# Access resistance added by a shallow gate-edge groove

## Statement

A gallium nitride transistor has an AlGaN barrier of thickness $t$ over a two-dimensional electron gas. A flat-bottomed groove of depth $d$ and length $w$ lies in the barrier at the gate edge and runs along the whole gate width $W$. It raises the access resistance by

$$
\Delta R=\frac{r_0w}{W}\,\frac{t_c\,d}{(t-t_c)(t-d-t_c)},\qquad 0\le d<t-t_c .
$$

Here $t_c$ is the critical barrier thickness, at which the electron density vanishes, and $r_0$ is the sheet resistance that the gas approaches for a very thick barrier. The length $w$ is measured along the current and $W$ across it. "Shallow" means $d<t-t_c$, so that electrons remain under the groove.

The premises are:

1. Under a barrier of local thickness $h>t_c$ the sheet density is $n(h)=n_\infty(1-t_c/h)$. The grooved surface has the same $n_\infty$ and $t_c$ as the intact one.
2. The groove is wide: $w$ is so much larger than $t$ that the density is taken to follow the local thickness right up to the groove's edges.
3. The mobility $\mu$ is constant.
4. The current is steady, flows along the length, and stays in the electron gas. The applied voltage is small enough to leave $n$ unchanged.

## The smallest model: three nodes and two resistors

Let the access region have length $L>w$. Three nodes describe it:

- node 0 is the ohmic contact, held at zero potential;
- node 1 is the edge of the groove facing the contact;
- node 2 is the gate edge.

The intact segment, of length $L-w$, joins nodes 0 and 1. The grooved segment, of length $w$, joins nodes 1 and 2. Their conductances are

$$
g_a=\frac{W}{r(t)\,(L-w)},\qquad g_b=\frac{W}{r(t-d)\,w},
$$

where $r(h)$ is the sheet resistance under thickness $h$. A current $I$ enters at node 2 and leaves at node 0. Kirchhoff's current law at nodes 1 and 2 reads

$$
\begin{pmatrix} g_a+g_b & -g_b\\ -g_b & g_b\end{pmatrix}
\begin{pmatrix}V_1\\V_2\end{pmatrix}
=\begin{pmatrix}0\\I\end{pmatrix}.
$$

The determinant is $g_ag_b$, and the solution is

$$
V_1=\frac{I}{g_a},\qquad V_2=I\,\frac{g_a+g_b}{g_ag_b}=I\left(\frac1{g_a}+\frac1{g_b}\right).
$$

The access resistance is therefore

$$
R_{\text{groove}}=\frac{V_2}{I}=\frac{r(t)(L-w)+r(t-d)\,w}{W}.
$$

Setting $d=0$ gives the intact value $R_{\text{intact}}=r(t)L/W$. In the difference the length $L$ cancels:

$$
\Delta R=\frac{w}{W}\,[\,r(t-d)-r(t)\,].
$$

### Closed form

With $e$ the elementary charge, premises 1 and 3 give

$$
r(h)=\frac{1}{e\mu n(h)}=\frac{r_0}{1-t_c/h}=r_0\left(1+\frac{t_c}{h-t_c}\right),\qquad r_0=\frac1{e\mu n_\infty}.
$$

Subtraction removes the constant term:

$$
r(t-d)-r(t)=r_0t_c\left(\frac1{t-d-t_c}-\frac1{t-t_c}\right)
=\frac{r_0t_c\,d}{(t-t_c)(t-d-t_c)} .
$$

Multiplication by $w/W$ gives the stated result.

## Numbers for the model

The model transistor has an Al$_x$Ga$_{1-x}$N barrier with $x=$ 0.3, a thickness $t=$ 18 nm and a groove depth $d=$ 8 nm. The other parameters are assumed:

- critical thickness $t_c=$ 4 nm;
- limiting density $n_\infty=$ 1.5 × 10¹³ cm$^{-2}$;
- mobility $\mu=$ 1500 cm$^2$ V$^{-1}$ s$^{-1}$;
- groove length $w=$ 200 nm;
- access length $L=$ 2000 nm;
- gate width $W=$ 0.1 mm.

The resistances below are thus those of the model. The groove is 11.1 times as long as the barrier is thick, and the limiting sheet resistance is $r_0=$ 277.4 Ω per square.

| Quantity | Intact segment | Grooved segment |
|---|---:|---:|
| Barrier thickness (nm) | 18 | 10 |
| Electron density (cm$^{-2}$) | 1.167 × 10¹³ | 9.000 × 10¹² |
| Sheet resistance (Ω per square) | 356.7 | 462.3 |
| Segment length (nm) | 1800 | 200 |
| Segment resistance (Ω) | 6.420 | 0.9247 |

The two segments in series have 7.345 Ω. The same access region without the groove has 7.133 Ω. The three-node solution thus gives an added resistance of 0.2114 Ω, and the general formula gives 0.2114 Ω.

Multiplied by the gate width, the increase is 0.0211 Ω mm. Relative to the intact access region it is

$$
\frac{\Delta R}{R_{\text{intact}}}=\frac wL\,\frac{t_c\,d}{t\,(t-d-t_c)},
$$

which is 2.96 percent here.

## Proof for the continuous channel

Let $x$ run from the contact at $x=0$ to the gate edge at $x=L$, and let $\delta(x)$ be the local depth removed from the barrier. By premise 4 the same current $I$ crosses every section. It flows towards decreasing $x$, so the potential rises with $x$:

$$
\frac{dV}{dx}=\frac{I}{W}\,r\bigl(t-\delta(x)\bigr).
$$

Integration from 0 to $L$, division by $I$ and subtraction of the intact resistance give

$$
\Delta R=\frac1W\int_0^L\bigl[r(t-\delta(x))-r(t)\bigr]dx
=\frac{r_0}{W}\int_0^L f(\delta(x))\,dx,
$$

$$
f(\delta)=\frac{t_c\,\delta}{(t-t_c)(t-t_c-\delta)} .
$$

For the flat-bottomed groove, $\delta=d$ on a length $w$ and $\delta=0$ elsewhere. The integral is then $w f(d)$, which proves the statement.

## Comparison of the model with the general statement

The three-node model reproduces the continuous result without a discretisation error, because $r$ is constant on each of its segments. Suppose the grooved segment is divided by a further node into lengths $u$ and $w-u$. The two parts have resistances $r(t-d)u/W$ and $r(t-d)(w-u)/W$, whose sum is the resistance of the undivided segment. Further nodes therefore leave $\Delta R$ unchanged.

A sloping bottom requires the integral. Take a wedge whose depth grows linearly from 0 to $d$ over the length $w$, with the density still following the local thickness. With $s$ the fraction of the length and $a=t-t_c$,

$$
\Delta R_{\text{wedge}}=\frac{r_0w}{W}\int_0^1\frac{t_c\,d\,s}{a(a-ds)}\,ds
=\frac{r_0w}{W}\,\frac{t_c}{a}\left[\frac ad\ln\frac{a}{a-d}-1\right].
$$

For the model's parameters this is 0.0765 Ω. A flat groove of the same length and the same removed cross-section has depth $d/2$ and adds 0.0634 Ω, which is less.

The order of these two values follows from the curvature

$$
f''(\delta)=\frac{2t_c}{(a-\delta)^3}>0\qquad(0\le\delta<a).
$$

By Jensen's inequality, the mean of $f(\delta)$ over the groove is at least $f$ of the mean depth. At fixed length and fixed removed cross-section, the flat bottom therefore gives the smallest added resistance.

## Consequences

**Small depth.** Expansion about $d=0$ gives the linear term

$$
\Delta R_{\text{lin}}=\frac{r_0w}{W}\,\frac{t_c\,d}{(t-t_c)^2},\qquad
\frac{\Delta R}{\Delta R_{\text{lin}}}=\frac{t-t_c}{t-t_c-d}.
$$

The ratio exceeds 1 for every positive depth in the stated range. With all other parameters of the model held fixed:

| Groove depth (nm) | Full result (Ω) | Linear term (Ω) | Ratio |
|---:|---:|---:|---:|
| 4 | 0.0634 | 0.0453 | 1.40 |
| 8 | 0.211 | 0.0906 | 2.33 |
| 12 | 0.951 | 0.136 | 7.00 |

**Limiting depth.** As $d$ approaches $t-t_c$ from below, the density under the groove tends to zero and $\Delta R$ grows without bound. In the model this depth is 14 nm.

The added resistance $\Delta R$ of the flat-bottomed groove is plotted against its depth $d$, together with the linear term $\Delta R_{\text{lin}}$, for fixed $t=$ 18 nm, $t_c=$ 4 nm, $w=$ 200 nm, $W=$ 0.1 mm and $r_0=$ 277.4 Ω per square. The two curves leave the origin with the same slope, but the full result bends upwards and rises ever more steeply above the straight line as the groove deepens.

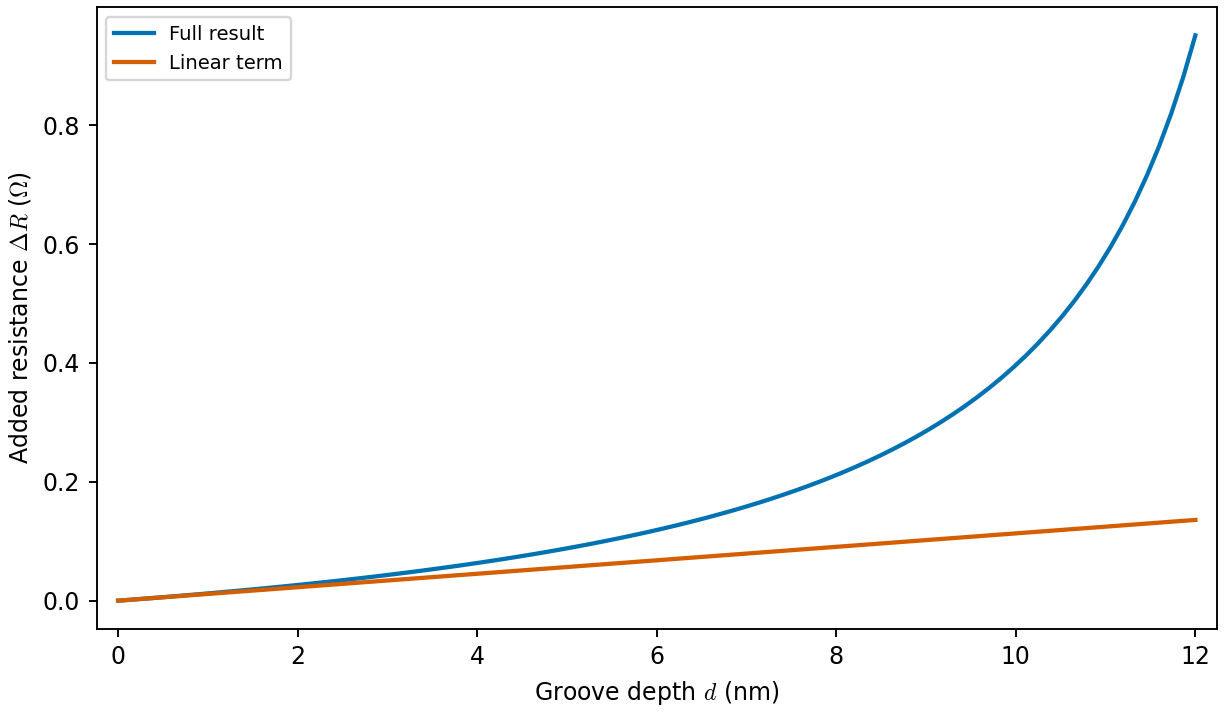

**Depth against length.** For a fixed removed cross-section $A=wd$,

$$
\Delta R=\frac{r_0A}{W}\,\frac{t_c}{(t-t_c)(t-d-t_c)},
$$

which increases with $d$. A deep, short groove therefore adds more resistance than a shallow, long one of equal cross-section, as long as both are wide in the sense of premise 2. Halving the model's depth and doubling its length multiplies $\Delta R$ by 0.60.

**Depth from an added resistance.** Define the dimensionless quantity $\rho=\Delta R\,W/(r_0w)$. The stated result becomes $\rho a(a-d)=t_c d$, which is linear in $d$ and has the solution

$$
d=\frac{\rho\,a^2}{t_c+\rho\,a},\qquad a=t-t_c .
$$

For an invented reading of $\Delta R=$ 0.1 Ω, with the other parameters as above, the depth is 5.42 nm. The inversion requires $w$ as a separate input, since $\Delta R$ fixes one relation between depth and length.